# Linear heat capacity and entropy of a degenerate Fermi gas

## Statement

**Premises.** $N$ non-interacting fermions are in equilibrium at temperature $T$ in a fixed volume $V$. The thermodynamic limit is taken, so that sums over states become integrals and $N$ is the mean particle number of the grand canonical ensemble. The density of states $g(\varepsilon)$ counts the single-particle states per unit energy in the whole volume, spin included. The Fermi energy $E_F$ is defined by $N=\int_0^{E_F}g\,d\varepsilon$. Three properties of $g$ are required.

1. It is independent of $T$ and $N$, vanishes for $\varepsilon<0$, is integrable over every finite interval, and grows no faster than a power of $\varepsilon$.
2. It is smooth (infinitely differentiable) in an interval around $E_F$.
3. Its value $g_F=g(E_F)$ is positive.

**Notation.** The thermal energy is $\tau=k_BT$, the chemical potential is $\mu$, and the ground-state energy is $E_0=\int_0^{E_F}\varepsilon g\,d\varepsilon$. A prime denotes a derivative with respect to energy, and the index $F$ a value at $E_F$.

**Result.** As $T\to0$ at fixed $N$ and $V$, the heat capacity and the entropy are

$$C_V=\gamma T+O(T^3),\qquad S=\gamma T+O(T^3),\qquad \gamma=\frac{\pi^2}{3}k_B^2\,g_F. \tag{1}$$

The Helmholtz free energy and the internal energy are

$$F=E_0-\tfrac12\gamma T^2+O(T^4),\qquad U=E_0+\tfrac12\gamma T^2+O(T^4). \tag{2}$$

For free electrons in three dimensions, with the Fermi temperature $T_F=E_F/k_B$,

$$C_V=\frac{\pi^2}{2}Nk_B\frac{T}{T_F}\left[1-\frac{3\pi^2}{10}\left(\frac{T}{T_F}\right)^2+O\!\left(\frac{T^4}{T_F^4}\right)\right]. \tag{3}$$

For an electron system with coefficient $\gamma$, the thermal effective mass is defined by

$$\frac{m_{\rm th}}{m_e}=\frac{\gamma}{\gamma_0}, \tag{4}$$

where $\gamma_0$ is the coefficient of free electrons of mass $m_e$ with the same $N$ and $V$.

Problems 1 to 5 prove (1) and (2). Problems 6 and 7 prove (3) and compare it with the unexpanded heat capacity. Problems 8 and 9 interpret (4) and apply it to a model metal.

## Problem 1. The grand potential as a thermal average

Define the number of states below $\varepsilon$ and its integral,

$$Q(\varepsilon)=\int_0^\varepsilon g(\varepsilon_1)\,d\varepsilon_1,\qquad P(\varepsilon)=\int_0^\varepsilon Q(\varepsilon_1)\,d\varepsilon_1,$$

both zero for $\varepsilon<0$. Show that the grand potential is

$$\Omega(T,\mu)=-\int_{-\infty}^{\infty}P(\mu+\tau x)\,w(x)\,dx,\qquad w(x)=\frac{1}{4\cosh^2(x/2)}. \tag{5}$$

**Solution.** A single-particle state is empty or holds one fermion, so it contributes the factor $1+e^{-(\varepsilon-\mu)/\tau}$ to the grand partition function. The states are independent, and the logarithms of these factors add:

$$\Omega=-\tau\int_0^\infty g(\varepsilon)\ln\!\left[1+e^{-(\varepsilon-\mu)/\tau}\right]d\varepsilon .$$

The derivative of the logarithm with respect to $\varepsilon$ is $-f/\tau$, where

$$f=\frac{1}{e^{x}+1},\qquad x=\frac{\varepsilon-\mu}{\tau},$$

is the mean occupation of the state. Two integrations by parts give

$$\Omega=-\int_0^\infty Q\,f\,d\varepsilon=-\int_0^\infty P\left(-\frac{\partial f}{\partial\varepsilon}\right)d\varepsilon .$$

The boundary terms vanish at the lower limit because $Q(0)=P(0)=0$. They vanish at the upper limit because the logarithm and $f$ decay exponentially, while $Q$ and $P$ grow no faster than a power. Finally $-\partial f/\partial\varepsilon=w(x)/\tau$, and the change of variable from $\varepsilon$ to $x$ gives (5). The range of $x$ extends to $-\infty$ because $P$ vanishes for negative energies.

## Problem 2. The Sommerfeld expansion

Show that, for $\mu$ near $E_F$,

$$\Omega=-P(\mu)-\frac{\pi^2}{6}\tau^2g(\mu)-\frac{7\pi^4}{360}\tau^4g''(\mu)+O(\tau^6), \tag{6}$$

and that this expansion may be differentiated term by term in $\mu$ and $\tau$.

**Solution.** *Moments of the weight.* Let $I_p=\int_{-\infty}^\infty x^pw\,dx$. Since $w=-df/dx$ and $f$ falls from 1 to 0, $I_0=1$. The odd moments vanish because $w$ is even. For even $p\ge2$, integrate by parts and insert $f=\sum_{j\ge1}(-1)^{j-1}e^{-jx}$, valid for $x>0$:

$$I_p=2p\int_0^\infty\frac{x^{p-1}\,dx}{e^x+1}=2\,p!\sum_{j=1}^\infty\frac{(-1)^{j-1}}{j^p}=2\,p!\,\left(1-2^{1-p}\right)\zeta(p).$$

Sum and integral may be exchanged because $\sum_j j^{-p}$ converges. With $\zeta(2)=\pi^2/6$ and $\zeta(4)=\pi^4/90$,

$$I_2=\frac{\pi^2}{3},\qquad I_4=\frac{7\pi^4}{15}. \tag{7}$$

*States far from the Fermi energy.* By premise 2 there is a $\Delta>0$ for which $P$ can be split as $P_1+P_2$, where $P_1$ is smooth, vanishes outside a finite interval, and equals $P$ for $|\varepsilon-E_F|<2\Delta$. For $|\mu-E_F|<\Delta$, the part $P_2$ contributes to (5) through $|x|>\Delta/\tau$.

The function $w$ and each of its derivatives are bounded by a constant times $e^{-|x|}$, and $P_2$ grows no faster than a power. The contribution of $P_2$ is therefore bounded by a power of $1/\tau$ times $e^{-\Delta/\tau}$. The same holds for its derivatives in $\mu$ and $\tau$, which act on $w/\tau$ when the integral is written over $\varepsilon$. All of them vanish faster than any power of $\tau$.

*States near the Fermi energy.* The contribution of $P_1$ can be differentiated under the integral sign any number of times, including at $\tau=0$. It is even in $\tau$ because $w$ is even. Hence $\Omega$ extends to a smooth function of $\mu$ and $\tau$ that is even in $\tau$, and its Taylor expansion may be differentiated term by term. Expanding $P_1(\mu+\tau x)$ in $\tau x$ gives

$$\Omega=-P(\mu)-\frac{I_2}{2!}\tau^2P''(\mu)-\frac{I_4}{4!}\tau^4P''''(\mu)+O(\tau^6).$$

With $P''=g$ and the moments (7), this is (6).

## Problem 3. The chemical potential at fixed particle number

Show that

$$\delta\equiv\mu-E_F=-\frac{\pi^2}{6}\frac{g_F'}{g_F}\,\tau^2+O(\tau^4). \tag{8}$$

**Solution.** The particle number is $N=-\partial\Omega/\partial\mu$ at fixed $T$ and $V$. From (6),

$$N=Q(\mu)+\frac{\pi^2}{6}\tau^2g'(\mu)+O(\tau^4).$$

At $\tau=0$ this equation is solved by $\mu=E_F$. There the derivative of its right-hand side with respect to $\mu$ is $g_F$, which is positive by premise 3. The implicit function theorem then gives a unique solution $\mu(\tau)$ near $E_F$, smooth and even in $\tau$, so that $\delta=O(\tau^2)$.

Insert $Q(\mu)=N+g_F\delta+O(\delta^2)$. The term $N$ cancels and leaves

$$0=g_F\,\delta+\frac{\pi^2}{6}\tau^2g_F'+O(\tau^4),$$

which is (8). On heating from $T=0$, the chemical potential falls if $g_F'>0$ and rises if $g_F'<0$.

## Problem 4. The free energy

Show that, with $\gamma$ as in (1),

$$F=E_0-\frac12\gamma T^2\left[1+\frac{b\,\tau^2}{6}+O(\tau^4)\right],\qquad b=\pi^2\left[\frac{7}{10}\frac{g_F''}{g_F}-\frac12\left(\frac{g_F'}{g_F}\right)^2\right]. \tag{9}$$

**Solution.** The free energy is $F=\Omega+\mu N$, evaluated at the chemical potential of Problem 3. Take first the term $-P(\mu)$ of (6) together with $\mu N$. Since $P'(E_F)=N$ and $P''(E_F)=g_F$, the terms linear in $\delta$ cancel:

$$\mu N-P(\mu)=E_FN-P(E_F)-\tfrac12g_F\delta^2+O(\delta^3).$$

An integration by parts identifies the constant as the ground-state energy:

$$E_0=\int_0^{E_F}\varepsilon\,Q'(\varepsilon)\,d\varepsilon=E_FN-P(E_F).$$

Now expand the other terms of (6) about $E_F$, counting $\delta$ as of order $\tau^2$:

$$F=E_0-\frac12g_F\delta^2-\frac{\pi^2}{6}\tau^2\left(g_F+g_F'\delta\right)-\frac{7\pi^4}{360}\tau^4g_F''+O(\tau^6).$$

By (8), the two terms containing $\delta$ equal $-\pi^4/72$ and $+\pi^4/36$ times $\tau^4(g_F')^2/g_F$. Therefore

$$F=E_0-\frac{\pi^2}{6}g_F\tau^2+\pi^4\tau^4\left[\frac{(g_F')^2}{72\,g_F}-\frac{7g_F''}{360}\right]+O(\tau^6).$$

The second term is $-\gamma T^2/2$, and taking it out as a factor gives (9). The shift of the chemical potential first enters $F$ at order $T^4$, which is why the slope of the density of states is absent from $\gamma$.

## Problem 5. Entropy, energy and heat capacity

Show that

$$S=\gamma T\left[1+\frac{b\,\tau^2}{3}+O(\tau^4)\right],\qquad C_V=\gamma T\left[1+b\,\tau^2+O(\tau^4)\right], \tag{10}$$

and complete the proof of (1) and (2).

**Solution.** Both $\Omega$ and $\mu(\tau)$ are smooth, so $F$ is smooth and (9) may be differentiated term by term. Written out, it reads

$$F=E_0-\tfrac12\gamma T^2-\tfrac1{12}\gamma\,b\,k_B^2T^4+O(T^6).$$

At fixed $N$ and $V$,

$$S=-\frac{\partial F}{\partial T}=\gamma T+\tfrac13\gamma\,b\,k_B^2T^3+O(T^5),$$

$$C_V=T\frac{\partial S}{\partial T}=\gamma T+\gamma\,b\,k_B^2T^3+O(T^5).$$

These are (10), and they contain (1). The internal energy is

$$U=F+TS=E_0+\frac12\gamma T^2\left[1+\frac{b\,\tau^2}{2}+O(\tau^4)\right],$$

which together with (9) proves (2).

To leading order, heating raises the energy by $\gamma T^2/2$ while $TS$ grows to twice that amount, so the free energy falls by $\gamma T^2/2$. The entropy and the heat capacity share their linear term because the operation $T\,\partial/\partial T$ leaves a term proportional to $T$ unchanged. Their difference is $C_V-S=\tfrac23\gamma\,b\,k_B^2T^3+O(T^5)$. The ratio of the cubic to the linear term of $C_V$ is $b\tau^2$, fixed by the value, slope and curvature of $g$ at $E_F$.

## Problem 6. A parabolic band in three dimensions

Fermions of spin 1/2 and number density $n=N/V$ have the energy $\varepsilon=\hbar^2k^2/2m$ at wave number $k$. Show that

$$\gamma=\frac{\pi^2}{2}\frac{Nk_B}{T_F}=\frac{Vk_B^2\,m\,k_F}{3\hbar^2},\qquad k_F=(3\pi^2n)^{1/3}, \tag{11}$$

and prove (3).

**Solution.** With periodic boundary conditions each wave vector occupies a volume $(2\pi)^3/V$ of wave-vector space and carries two spin states. A sphere of radius $k$ therefore contains

$$Q=2\,\frac{V}{(2\pi)^3}\,\frac{4\pi k^3}{3}=\frac{Vk^3}{3\pi^2} \tag{12}$$

states. Setting $Q=N$ gives the Fermi wave number $k_F$ of (11), and $E_F=\hbar^2k_F^2/2m$. Because $k\propto\sqrt\varepsilon$, the count of states is $Q=N(\varepsilon/E_F)^{3/2}$, and

$$g(\varepsilon)=\frac{3N}{2E_F}\sqrt{\frac{\varepsilon}{E_F}},\qquad g_F=\frac{3N}{2E_F}=\frac{Vmk_F}{\pi^2\hbar^2}.$$

This density of states satisfies premises 1 to 3. Inserting the two forms of $g_F$ in (1) gives the two forms of $\gamma$ in (11).

The derivatives are $g_F'/g_F=1/(2E_F)$ and $g_F''/g_F=-1/(4E_F^2)$, so that

$$b=\frac{\pi^2}{E_F^2}\left(-\frac{7}{40}-\frac18\right)=-\frac{3\pi^2}{10E_F^2}.$$

With $\tau/E_F=T/T_F$, equation (10) becomes (3), for any mass $m$. To leading order, $C_V$ is the fraction $(\pi^2/3)\,T/T_F$ of the equipartition value $\tfrac32Nk_B$.

## Problem 7. The heat capacity without expansion

Show that at any $T>0$

$$C_V=k_B\tau\left(J_2-\frac{J_1^2}{J_0}\right),\qquad J_p=\int_{-\infty}^\infty g(\mu+\tau x)\,x^p\,w(x)\,dx. \tag{13}$$

Recover (1) from it, and compare it numerically with (3) for the parabolic band.

**Solution.** At fixed $\varepsilon$, changes of $\mu$ and $\tau$ alter the occupation by $df=w(x)\,(d\mu+x\,d\tau)/\tau$. Insert this in $N=\int gf\,d\varepsilon$ and $U=\int\varepsilon gf\,d\varepsilon$, and use $\varepsilon-\mu=\tau x$:

$$dN=J_0\,d\mu+J_1\,d\tau,\qquad dU-\mu\,dN=\tau\left(J_1\,d\mu+J_2\,d\tau\right).$$

At fixed $N$ the first relation gives $d\mu=-(J_1/J_0)\,d\tau$, and the second then gives (13). As $T\to0$, $J_0\to g_F$, $J_1\to0$ and $J_2\to g_FI_2$. Thus $C_V/T\to k_B^2g_F\pi^2/3$, in agreement with (1).

For the parabolic band put $u=\varepsilon/E_F$ and $\theta=T/T_F$. The condition of fixed $N$ becomes

$$\frac32\int_0^\infty\frac{\sqrt u\;du}{e^{(u-\mu/E_F)/\theta}+1}=1 .$$

Solving it numerically for $\mu/E_F$ and evaluating the three integrals in (13) gives the following values.

| $\theta$ | $\mu/E_F$ | $C_V/\gamma T$ from (13) | $1-3\pi^2\theta^2/10$ |
|---|---|---|---|
| 0.02 | 0.9997 | 0.9988 | 0.9988 |
| 0.1 | 0.9916 | 0.9670 | 0.9704 |
| 0.2 | 0.9646 | 0.8510 | 0.8816 |

At each of these temperatures the heat capacity lies below $\gamma T$, and the cubic term of (3) reduces the discrepancy. At $\theta=$ 0.1 the heat capacity is 3.3 % below the linear law.

Compared with the linear law and the expansion (3), drawn as lines of $C_V/\gamma T$ against $\theta$ for the parabolic band at fixed $N$ and $V$, the three tabulated values of (13), drawn as points, lie closer to the expansion. They follow it closely up to $\theta=$ 0.1. At $\theta=$ 0.2 the expansion overestimates $C_V/\gamma T$ by 0.031, and the linear law by 0.15.

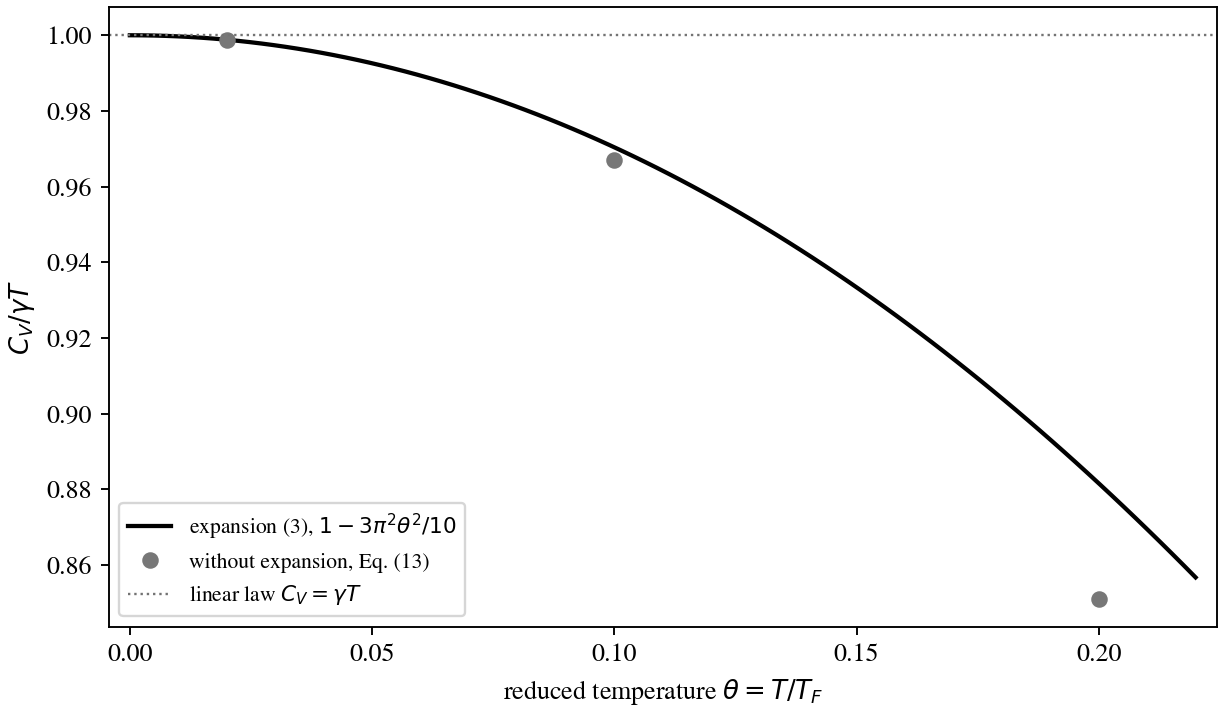

## Problem 8. What the thermal effective mass measures

Show that the mass defined in (4) is

$$m_{\rm th}=\frac{3\hbar^2\gamma}{Vk_B^2k_F}=\frac{\pi^2\hbar^2g_F}{Vk_F}, \tag{14}$$

with $k_F=(3\pi^2n)^{1/3}$. Then consider an isotropic, spin-degenerate band whose energy $\varepsilon(k)$ increases smoothly with $k$, with a positive Fermi velocity $v_F=\hbar^{-1}\,d\varepsilon/dk$ at $k_F$. Show that

$$m_{\rm th}=\frac{\hbar k_F}{v_F}, \tag{15}$$

and decide whether $m_{\rm th}$ and $n$ determine $E_F$.

**Solution.** The wave number $k_F$ depends on the density and not on the mass. By (11), $\gamma_0=Vk_B^2m_ek_F/3\hbar^2$. Inserting this in (4) gives the first form of (14), and (1) gives the second. The thermal mass is thus the mass of the parabolic band that has the same $g_F$ at the same $N$ and $V$.

For the isotropic band the occupied states at $T=0$ fill a sphere, so the count (12) still holds. By the chain rule,

$$g_F=\left.\frac{dQ/dk}{d\varepsilon/dk}\right|_{k_F}=\frac{Vk_F^2}{\pi^2\hbar v_F},$$

and (14) turns into (15). For a parabolic band $v_F=\hbar k_F/m$, and so $m_{\rm th}=m$.

For the last question take the band defined by $\varepsilon(1+a\varepsilon)=\hbar^2k^2/2m$, with a constant $a\ge0$. Differentiation gives $(1+2a\varepsilon)\,d\varepsilon/dk=\hbar^2k/m$, whence

$$m_{\rm th}=m\,(1+2aE_F),\qquad \frac{\hbar^2k_F^2}{2m_{\rm th}}=E_F\,\frac{1+aE_F}{1+2aE_F}.$$

Bands with the same $m_{\rm th}$ and $n$ but different values of $aE_F$ have different Fermi energies. Converting $\gamma$ into $E_F$ or $T_F$ therefore requires a premise about the shape of the band.

## Problem 9. The thermal mass of a model wiring metal

A model of a wiring metal has one conduction electron per atom and an assumed electron density of 8.0 × 10²⁸ m⁻³. Its electrons are taken to satisfy the premises of the Statement. The lattice is assumed to add a term of the Debye form $\beta T^3$, so that the heat capacity at constant volume per mole of atoms is written

$$c=\gamma_mT+\beta T^3,\qquad \gamma_m=\gamma\,\frac{N_A}{N}.$$

The following readings are made up for the exercise, and all results belong to the model.

| $T$ (K) | $c$ (mJ mol⁻¹ K⁻¹) |
|---|---|
| 1 | 0.70 |
| 2 | 1.71 |
| 3 | 3.29 |
| 4 | 5.81 |

(a) Find $\gamma_m$ and $\beta$. (b) Find the electronic entropy, energy and free energy at 4 K. (c) Find the density of states per atom and the thermal effective mass. (d) Assuming a parabolic band, find $v_F$, $E_F$ and $T_F$, the size of the cubic electronic term, and the electronic heat capacity at 300 K.

**Solution.** (a) With $y=c/T$ and $z=T^2$, the model is the straight line $y=\gamma_m+\beta z$. Minimising the sum of the squared deviations in $y$, with equal weights, gives

$$\beta=\frac{\sum_i(z_i-\bar z)\,y_i}{\sum_i(z_i-\bar z)^2},\qquad \gamma_m=\bar y-\beta\bar z,$$

where a bar denotes the mean over the four readings. The intercept is $\gamma_m=$ 0.651 mJ mol⁻¹ K⁻², and the slope is $\beta=$ 0.0500 mJ mol⁻¹ K⁻⁴. The two terms of $c$ are equal at $T=\sqrt{\gamma_m/\beta}=$ 3.61 K. Below this temperature the electronic term is the larger.

(b) By (1) and (2), the molar values of $S$, $U-E_0$ and $F-E_0$ are fixed to leading order by $\gamma_m$ and $T$. At 4 K the electronic entropy is $\gamma_mT=$ 2.60 mJ mol⁻¹ K⁻¹, equal to the electronic heat capacity. The electronic energy lies $\gamma_mT^2/2=$ 5.21 mJ mol⁻¹ above its ground-state value, and the free energy lies the same amount below it.

(c) With the gas constant $R=N_Ak_B$, equation (1) gives

$$\frac{g_F}{N}=\frac{3\gamma_m}{\pi^2k_BR},$$

which is 0.276 states per eV and atom, both spin directions included.

The assumed density fixes $k_F=$ 13.3 nm⁻¹. Free electrons of this density have the Fermi energy $\hbar^2k_F^2/2m_e=$ 6.77 eV and the Fermi temperature $T_{F0}=$ 7.86 × 10⁴ K. By (11) their molar coefficient is $\gamma_{0,m}=\pi^2R/(2T_{F0})=$ 0.522 mJ mol⁻¹ K⁻². The thermal effective mass (4) of the model metal is therefore

$m_{\rm th}/m_e=\gamma_m/\gamma_{0,m}=$ **1.25**.

By (14), its density of states at the Fermi energy exceeds that of free electrons by this same factor.

(d) A parabolic band with this $\gamma_m$ has the mass $m=m_{\rm th}$. Equation (15) gives $v_F=$ 1.24 × 10⁶ m/s. The Fermi energy is $E_F=\hbar^2k_F^2/2m_{\rm th}=$ 5.43 eV, and $T_F=$ 6.30 × 10⁴ K.

By (3), the ratio of the cubic to the linear electronic term has the magnitude $(3\pi^2/10)(T/T_F)^2$, which is 1.2 × 10⁻⁸ at the highest reading. This cubic term has the same power of $T$ as the lattice term, so it belongs to the slope of the line in (a) and leaves the intercept $\gamma_m$, and with it $m_{\rm th}$, unchanged.

At 300 K, with the volume and the band held fixed, $T/T_F=$ 0.00476 and the magnitude of the ratio is 6.7 × 10⁻⁵. The electronic heat capacity of the model metal is then $\gamma_mT=$ 0.195 J mol⁻¹ K⁻¹, or 1.57 % of the equipartition value $\tfrac32R$.